# Steady light-gas layer in a naturally ventilated hydrogen shelter

## Result

A hydrogen leak at floor level feeds a rising plume. Air enters through floor louvres, and mixed gas leaves through roof louvres at height $H$ above the source. A uniform light layer fills the space from $h$ to $H$, with clean air below. With $s=h/H$,

$$\frac{A^*}{H^2}=c^{3/2}\left(\frac{s^5}{1-s}\right)^{1/2},\qquad a\equiv\frac{A^*}{c^{3/2}H^2},\qquad s^5=a^2(1-s).$$

Here $A^*$ is the effective louvre area and $c$ the plume constant. The leak rate $Q_0$ does not enter $s$. It sets the hydrogen mole fraction of the layer,

$$x=x_*\,s^{-5/3},\qquad x_*=\frac{Q_0^{2/3}}{c\,g_0^{1/3}H^{5/3}},\qquad g_0=g\left(1-\frac{M_{\rm H_2}}{M_{\rm air}}\right).$$

**Premises.** The state is steady and windless. The gases are ideal, at one temperature and pressure, at which $Q_0$ is measured. The source is a point without momentum, and the plume is turbulent with no dependence on molecular transport. The plume alone carries gas across the interface. Louvre heights are small compared with $h$ and $H-h$. All relations are of leading order in $x\ll1$, so density differences count in buoyancy alone and $Q_0$ is dropped from the volume balance.

## Limits and crossovers

| Quantity | Small $a$ | Large $a$ |
|---|---|---|
| $s$ | $a^{2/5}-\frac15a^{4/5}+\dots$ | $1-a^{-2}+5a^{-4}-\dots$ |
| $x/x_*$ | $a^{-2/3}\left(1+\frac13a^{2/5}+\dots\right)$ | $1+\frac53a^{-2}+\dots$ |

- **Crossover in $a$.** The leading forms $s=a^{2/5}$ and $s=1$ meet at $a=1$. The local exponent $n=d\ln s/d\ln a=2(1-s)/(5-4s)$ falls from $2/5$ to 0. It passes $1/5$ at $s=5/6$, where $a=25\sqrt5/36$.
- **Height.** At fixed $A^*$ the crossover is $H_c=(A^*)^{1/2}c^{-3/4}$. For $H\ll H_c$, $h=H(1-c^3H^4/A^{*2}+\dots)$. For $H\gg H_c$, $h=c^{-3/5}A^{*2/5}H^{1/5}(1-\frac15a^{2/5}+\dots)$.
- **Plume constant.** At fixed $A^*$ and $H$, small $c$ is the large-$a$ regime; the crossover is $c=(A^*/H^2)^{2/3}$.
- **Leak rate.** At fixed geometry $h\propto Q_0^0$ and $x\propto Q_0^{2/3}$. The premise $x\ll1$ means $Q_0\ll Q_1=A^*\sqrt{g_0(H-h)}$. A layer ceiling $x_L$ is reached at $Q_L=x_L^{3/2}Q_1$.
- **Louvre ratio.** For floor and roof areas $A_b,A_t$ with common discharge coefficient $C_d$ and $r=A_b/A_t$,

$$A^*=\frac{\sqrt2\,C_dA_b}{\sqrt{1+r^2}}.$$

This tends to $\sqrt2C_dA_b(1-r^2/2)$ for small $r$ and to $\sqrt2C_dA_t(1-1/(2r^2))$ for large $r$. The leading forms meet at $r=1$.

## Numbers for a model shelter

Take $H$ = 2.5 m, $A_b$ = 0.2 m², $A_t$ = 0.1 m², $Q_0$ = 200 cm³/s and a chosen ceiling $x_L$ = 1 %. The assumed model parameters are $c$ = 0.14, $C_d$ = 0.6 and a mean molecular mass of air of 28.97 amu. The hydrogen mass is 2.016 amu, and $g$ = 9.81 m/s².

Then $A^*$ = 0.0759 m² and $a$ = 0.232, on the small-$a$ side of the crossover; $H_c$ = 1.20 m. The root is $s$ = 0.488, while the two-term small-$a$ form gives 0.495. The interface stands at 1.22 m, the louvre flow is 0.0238 m³/s, and $x$ = 0.841 %. The ceiling is reached at $Q_L$ = 260 cm³/s.

Multiplying both louvre areas by one factor multiplies $a$ by it:

| Area factor | $a$ | $h$ / m | $x$ / % | $n$ |
|---|---|---|---|---|
| 1/10 | 0.0232 | 0.529 | 3.38 | 0.380 |
| 1 | 0.232 | 1.22 | 0.841 | 0.336 |
| 10 | 2.32 | 2.23 | 0.306 | 0.149 |

In the model, enlarging the louvres cannot bring $x$ below $x_*$ = 0.254 % at this leak rate and height.

The parameter $a$ is varied in the plot of the interface height $s=h/H$, which depends on nothing else; the points are the three louvre sizes of the table, with $H$ = 2.5 m and $c$ = 0.14 held fixed. The full root lies below the leading forms $a^{2/5}$ and 1 and departs from them most where they meet, at $a=1$.

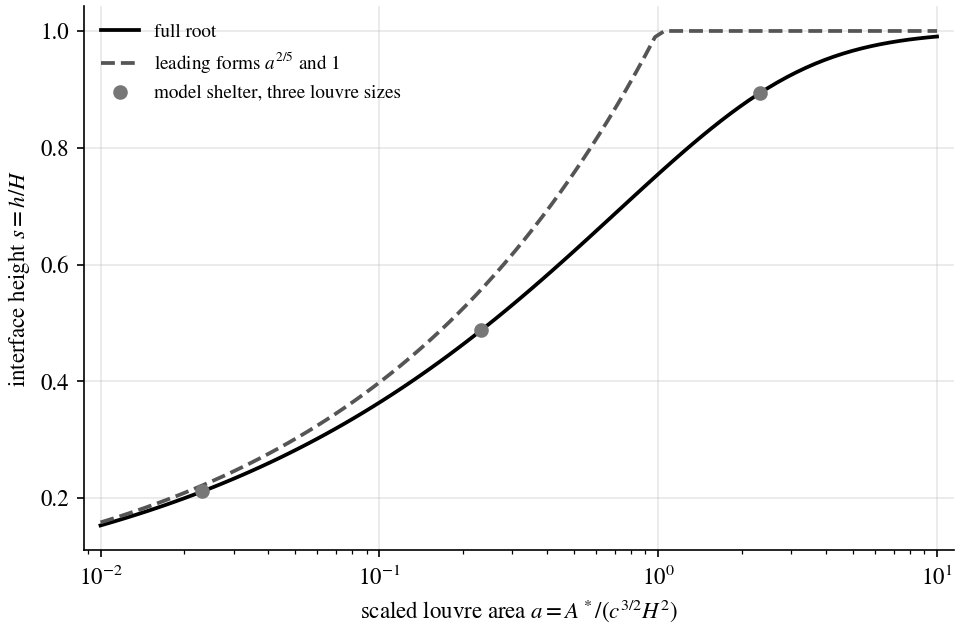

## Proofs

**Dimensional analysis.** The source supplies the buoyancy flux $B=g_0Q_0$, of dimension $L^4T^{-3}$. A plume flow depending on $B$ and height $z$ must be $cB^{1/3}z^{5/3}$. Among $h,H,A^*,B$, only $B$ contains time, so it cannot enter a dimensionless group. Hence $h/H$ is a function of $A^*/H^2$, with $c$ a pure number.

**Louvres.** The layer's reduced gravity is $g'=g_0x$. Its buoyancy head balances the two louvre losses:

$$g'(H-h)=\frac{Q^2}{2C_d^2}\left(\frac1{A_b^2}+\frac1{A_t^2}\right).$$

Thus $Q=A^*\sqrt{g'(H-h)}$ with the stated $A^*$. Expanding $(1+r^2)^{-1/2}$ in $r^2$ or $1/r^2$ gives its limits.

**Interface.** Steadiness requires $Q=cB^{1/3}h^{5/3}$ and $g'=B/Q$. Inserting both into the squared louvre law gives

$$Q^3=A^{*2}B(H-h)\quad\Rightarrow\quad c^3h^5=A^{*2}(H-h).$$

$B$ cancels, and division by $H^5$ gives the result. Since $s^5/(1-s)$ rises from 0 to infinity on $0<s<1$, each $a>0$ has one root. Logarithmic differentiation gives $n$.

**Expansions.** For small $a$, put $\varepsilon=a^{2/5}$. Then $s=\varepsilon(1-s)^{1/5}=\varepsilon-\varepsilon^2/5+\dots$. For large $a$, put $\delta=1-s$. Then $\delta=a^{-2}(1-\delta)^5=a^{-2}-5a^{-4}+\dots$. Raising $s$ to the power $-5/3$ gives the expansions of $x/x_*$.

**Hydrogen balance.** The outflow carries $xQ=Q_0$, so $x=Q_0/(cB^{1/3}h^{5/3})$, which is the stated form. Combining $Q_0=xQ$ with the louvre law gives $Q_0=x^{3/2}A^*\sqrt{g_0(H-h)}$, and $x=x_L$ yields $Q_L$.